\section*{When hot phonons limit electron cooling: scaling for a nickel layer}

A nickel contact layer whose electrons have been heated loses that heat to phonons mode by mode. This tutorial derives the rate for one mode, builds a lattice model in which a strongly coupled subset has its own temperature, and locates the crossovers of the cooling rate.

\subsection*{1. The rate of one mode}

Let $g$ be the electron--phonon matrix element, an energy, in
\begin{equation}
H'=\frac{1}{\sqrt{N_c}}\sum_{\sigma k q\nu} g\,c^\dagger_{k+q,\sigma}c_{k\sigma}\,(b_{q\nu}+b^\dagger_{-q\nu}),
\end{equation}
where $N_c$ is the number of unit cells. The golden rule gives, for the occupation $N_{q\nu}$ of a mode of angular frequency $\omega$,
\begin{equation}
\begin{aligned}
\frac{dN_{q\nu}}{dt}=\frac{2\pi}{\hbar N_c}\sum_{\sigma k}|g|^2\big[&f_{k+q}(1-f_k)(N_{q\nu}+1)\\
&-f_k(1-f_{k+q})N_{q\nu}\big]\,\delta(\varepsilon_{k+q}-\varepsilon_k-\hbar\omega).
\end{aligned}
\end{equation}
For electrons in a Fermi distribution at $T_e$, the energy condition implies $f_{k+q}(1-f_k)=n(f_k-f_{k+q})$ and $f_k(1-f_{k+q})=(n+1)(f_k-f_{k+q})$, with the Bose function $n(\omega,T_e)$. The bracket becomes $(f_k-f_{k+q})(n-N_{q\nu})$, so
\begin{equation}
\frac{dN_{q\nu}}{dt}=2\gamma_{q\nu}\,[\,n(\omega,T_e)-N_{q\nu}\,].
\end{equation}
Here $\gamma$ is the half-width at half maximum in angular frequency: amplitudes decay as $e^{-\gamma t}$ and occupations as $e^{-2\gamma t}$.

Define the dimensionless Fermi-surface sum
\begin{equation}
J_{q\nu}=\frac{1}{N_c}\sum_{\sigma k}|g|^2\,\delta(\varepsilon_k-E_F)\,\delta(\varepsilon_{k+q}-E_F),
\end{equation}
and assume that it keeps this value when the two energies move through the thermal window. Since $\int(f(\varepsilon)-f(\varepsilon+\hbar\omega))\,d\varepsilon=\hbar\omega$, we get $2\gamma=2\pi\omega J$.

In a ferromagnet the two spin densities of states differ. Let $N_s$ be half their sum at $E_F$, per atom, and define $\lambda_{q\nu}=J_{q\nu}/(N_s\hbar\omega)$. Then
\begin{equation}
\gamma_{q\nu}=\pi N_s\hbar\omega^2\lambda_{q\nu}.
\end{equation}

\subsection*{2. Dimensional analysis}

The first group is $\gamma/\omega=\pi N_s\hbar\omega\lambda$. The golden rule presupposes that it is small, and it reaches one at $\lambda=1/(\pi N_s\hbar\omega)$.

At fixed $\lambda$, $\gamma$ grows as $\omega^2$. At a fixed force matrix element the scaling differs. Writing $|g|^2=\hbar|d|^2/(2M\omega)$, with $M$ the atomic mass and $D^2$ the sum $J$ with $|d|^2$ in place of $|g|^2$, gives
\begin{equation}
\lambda=\frac{D^2}{2N_sM\omega^2},\qquad \gamma=\frac{\pi\hbar D^2}{2M}.
\end{equation}
Stiffening the lattice at fixed $D$ and $N_s$ lowers $\lambda$ but leaves $\gamma$ unchanged.

The second group is $x=\hbar\omega/(k_BT)$. For a small temperature difference, the conductance between electrons and lattice per crystal volume $V$ is
\begin{equation}
G=\frac{2k_B}{V}\sum_{q\nu}\gamma_{q\nu}F(x_{q\nu}),\qquad F(x)=\frac{(x/2)^2}{\sinh^2(x/2)},
\end{equation}
because $\hbar\omega\,\partial n/\partial T=k_BF$. Its limits are
\begin{equation}
F\simeq 1-\frac{x^2}{12}\ (x\ll1),\qquad F\simeq x^2e^{-x}(1+2e^{-x})\ (x\gg1).
\end{equation}
The familiar form $G=(2k_B/V)\sum\gamma$ is therefore the high-temperature limit. The function falls to one half at $x=2.98$.

For a finite difference between $T_e$ and the mode temperature $T_h$, expanding both Bose functions gives the power per mode
\begin{equation}
P=2\gamma k_B(T_e-T_h)\left(1-\frac{x_ex_h}{12}\right),\qquad x_e,x_h\ll1,
\end{equation}
where $x_e$ and $x_h$ are evaluated at $T_e$ and $T_h$.

\subsection*{3. A zone-boundary frequency for nickel}

Model the fcc crystal by nearest-neighbour central springs of stiffness $\eta$, with cubic lattice parameter $a$. Summing over neighbours for $q$ along a cube axis gives
\begin{equation}
M\omega_L^2=4\eta\left(1-\cos\frac{qa}{2}\right),\qquad M\omega_T^2=2\eta\left(1-\cos\frac{qa}{2}\right).
\end{equation}
With density $4M/a^3$, the long-wave limits are $C_{11}=2\eta/a$ and $C_{44}=\eta/a$. At the zone boundary $q=2\pi/a$, the longitudinal mode has
\begin{equation}
\omega^2=\frac{8\eta}{M}=\frac{8aC_{44}}{M}.
\end{equation}

The values compiled by Blaschke are $C_{11}=248.1$ GPa and $C_{44}=124.2$ GPa, whose ratio is 2.00, against 2 in the model. The compiled $C_{12}=154.9$ GPa exceeds $C_{44}$ by 25 percent, whereas unstressed central springs on this lattice require equality. The frequency is thus a model value. For a mass of 58.69 amu and an assumed $a=3.5$ \AA{} it is $\omega/2\pi=9.51$ THz, or $\hbar\omega=39.3$ meV.

Assume further that a fraction $p=0.15$ of all $3N_c$ modes forms the strongly coupled subset, with this one frequency and $\lambda_{q\nu}=0.1$, and that $N_s=1.5$ states per eV, atom and spin. Then $\gamma/\omega=0.0185$ and the occupation lifetime is $1/(2\gamma)=0.452$ ps. At $T_0=300$ K, $x=1.52$ and $F=0.828$.

For electrons at 450 K and modes at 300 K, the high-temperature expansion multiplies the classical power by 0.871; the full Bose functions give 0.881.

\subsection*{4. The non-thermal lattice model}

Let $C_e$ and $C_h$ be the heat capacities per volume of electrons and subset. The remaining modes stay at $T_0$ and, at first, exchange heat with the subset alone, through anharmonic decay at rate $\Gamma=1/\tau_a$. For small temperature excesses $\theta_e,\theta_h$ above $T_0$,
\begin{equation}
\begin{aligned}
C_e\dot\theta_e&=-G_h(\theta_e-\theta_h),\\
C_h\dot\theta_h&=G_h(\theta_e-\theta_h)-C_h\Gamma\theta_h.
\end{aligned}
\end{equation}
Both $C_h$ and $G_h$ contain the factor $F$:
\begin{equation}
C_h=\frac{3pk_BF}{V_a},\qquad G_h=2\gamma C_h,\qquad V_a=\frac{a^3}{4}.
\end{equation}
Their ratio $\kappa=G_h/C_h=2\gamma$ does not depend on temperature under the premises of Section 1. For the model layer, $G_h=1.06 \times 10^{18}$ W\,m$^{-3}$\,K$^{-1}$.

Without anharmonic decay, subtracting the equations after division by the heat capacities gives $\theta_e-\theta_h\propto e^{-t/\tau_{eh}}$, with
\begin{equation}
\tau_{eh}=\frac{C_eC_h}{G_h(C_e+C_h)}=\frac{1}{\kappa(1+r)},\qquad r=\frac{C_h}{C_e}.
\end{equation}
For small $r$ this is $(1-r)/\kappa$; for large $r$ it is $(C_e/G_h)(1-1/r)$. The leading terms cross at $r=1$.

\subsection*{5. Temperature sets the capacity ratio}

Take a constant electronic density of states and a fixed exchange splitting, and leave out heat stored in spin excitations. The Sommerfeld result is then $C_e=(2\pi^2/3)N_sk_B^2T/V_a$, and
\begin{equation}
r=A\,xF(x),\qquad A=\frac{9p}{2\pi^2N_s\hbar\omega}.
\end{equation}
At high temperature $r\simeq Ax(1-x^2/12)$; at low temperature $r\simeq Ax^3e^{-x}(1+2e^{-x})$. Both limits go to zero. Setting the derivative of $xF$ to zero gives $x\coth(x/2)=3$. The left side rises steadily from 2, so there is one maximum, at $x=2.58$, where $xF=1.52$.

If $A$ exceeds the inverse of that peak value, $r=1$ occurs at two temperatures. For large $A$ they follow from
\begin{equation}
x_{\rm high}\simeq\frac1A\left(1+\frac{1}{12A^2}\right),\qquad x_{\rm low}\simeq\ln(Ax_{\rm low}^3),
\end{equation}
where the labels refer to temperature. The model has $A=1.16$, and solving $r=1$ numerically gives 91.7 K and 493 K. Between them the subset stores more heat per kelvin than the electrons. The upper one lies below the compiled Curie temperature of 627.5 K (Pajda 2001).

\subsection*{6. The cooling rate and its limits}

Write the decay rates of the two-temperature system as $\kappa s$, and let $b=\Gamma/\kappa$. The determinant condition is
\begin{equation}
s^2-(1+r+b)s+rb=0,
\end{equation}
with the slower root
\begin{equation}
s_-=\frac{1+r+b-\sqrt{(1+r+b)^2-4rb}}{2}.
\end{equation}
This root is symmetric in $r$ and $b$, so one pair of expansions covers both parameters. Rewriting the condition as $s_-=rb/(1+r+b-s_-)$ and iterating once gives the expansions in $b$:
\begin{equation}
s_-\simeq\frac{rb}{1+r}\left[1-\frac{b}{(1+r)^2}\right]\ (b\to0),\qquad
s_-\simeq r\left(1-\frac1b\right)\ (b\to\infty).
\end{equation}
Exchanging $r$ and $b$ gives the expansions in $r$.

\begin{center}
\begin{tabular}{llll}
Varied & Small value & Large value & Crossover\\
\hline
$b=\Gamma/\kappa$ & $\kappa s_-\to \Gamma r/(1+r)$ & $\kappa s_-\to \kappa r$ & $b=1+r$\\
$r=C_h/C_e$ & $\kappa s_-\to r\kappa\Gamma/(\kappa+\Gamma)$ & $\kappa s_-\to\Gamma$ & $r=1+b$
\end{tabular}
\end{center}

The first crossover, $\Gamma=\kappa(1+r)$, is the condition $\tau_a=\tau_{eh}$. It can be read as a threshold in coupling strength:
\begin{equation}
\lambda^*=\frac{\Gamma}{2\pi N_s\hbar\omega^2(1+r)}.
\end{equation}
Well below $\lambda^*$, the cooling rate is $G_h/C_e$ and grows in proportion to $\lambda$. Well above it, electrons and subset first share their heat within $\tau_{eh}$, and the pair then cools at $C_h\Gamma/(C_e+C_h)$. Stronger coupling no longer raises this leading rate; it reduces the correction, which scales as $1/\lambda$.

\subsection*{7. Numbers for the model nickel layer}

With an assumed anharmonic time $\tau_a=2$ ps and the parameters above at 300 K:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
Capacity ratio $r$ & 1.46 & --\\
Decay ratio $b$ & 0.226 & --\\
Sharing time $\tau_{eh}$ & 0.184 & ps\\
Late cooling time $1/(\kappa s_-)$ & 3.50 & ps\\
Same, from the small-$b$ expansion & 3.50 & ps\\
Cooling time for $\Gamma\to\infty$, $C_e/G_h$ & 0.309 & ps\\
Threshold coupling $\lambda^*$ & 0.00918 & --
\end{tabular}
\end{center}

The assumed coupling is 10.9 times the threshold, so the model layer is in the hot-phonon regime. To leading order in $b$, a sudden electronic excess falls to the fraction $1/(1+r)=0.407$ during the sharing stage. The remainder leaves on the late cooling time.

The late cooling rate $\kappa s_-$ is plotted against the coupling $\lambda$, together with its two leading terms, for the model layer at $T_0=300$ K with $\tau_a=2$ ps and the other parameters as above. The leading terms cross at $\lambda^*$. The full rate stays below both and bends from growth in proportion to $\lambda$ to a plateau set by anharmonic decay.

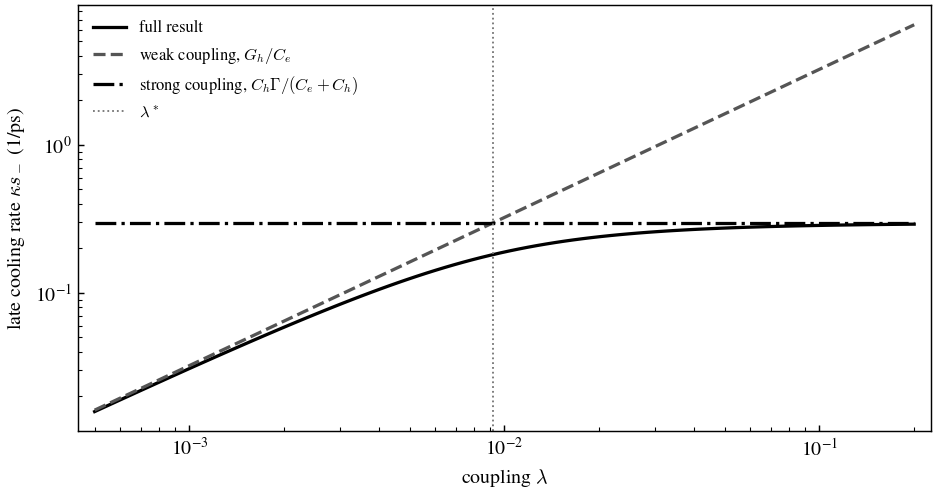

\subsection*{8. Two tools for estimates}

\textbf{Integrated excess.} Start with hot electrons and $\theta_h=0$. Integrating both rate equations from zero to infinity gives
\begin{equation}
\frac{1}{\theta_e(0)}\int_0^\infty\theta_e\,dt=\frac{C_e}{G_h}+\frac{C_e}{C_h\Gamma}.
\end{equation}
The two steps add like resistors in series, and they contribute equally at $\Gamma=\kappa$. This differs from the late-rate crossover because the integral also counts the sharing stage. For the model layer the sum is 1.68 ps.

\textbf{A direct path.} Suppose the electrons also lose heat to the remaining modes through a conductance $G_c$. If sharing is much faster than both losses, $\theta_e\simeq\theta_h$, and adding the energy balances gives the rate
\begin{equation}
\frac{C_h\Gamma+G_c}{C_e+C_h}.
\end{equation}
For small $G_c$ the relative correction to the anharmonic rate is $G_c/(C_h\Gamma)$; for large $G_c$ the relative correction to the direct rate is the inverse. The crossover is $G_c=C_h\Gamma$, which equals 2.40 × 10¹⁷ W\,m$^{-3}$\,K$^{-1}$ here.

To place another layer on this map, compute $x$, $r$ and $b$ in that order. The comparison of $b$ with $1+r$ then shows whether electron--phonon coupling or anharmonic decay sets the late cooling rate.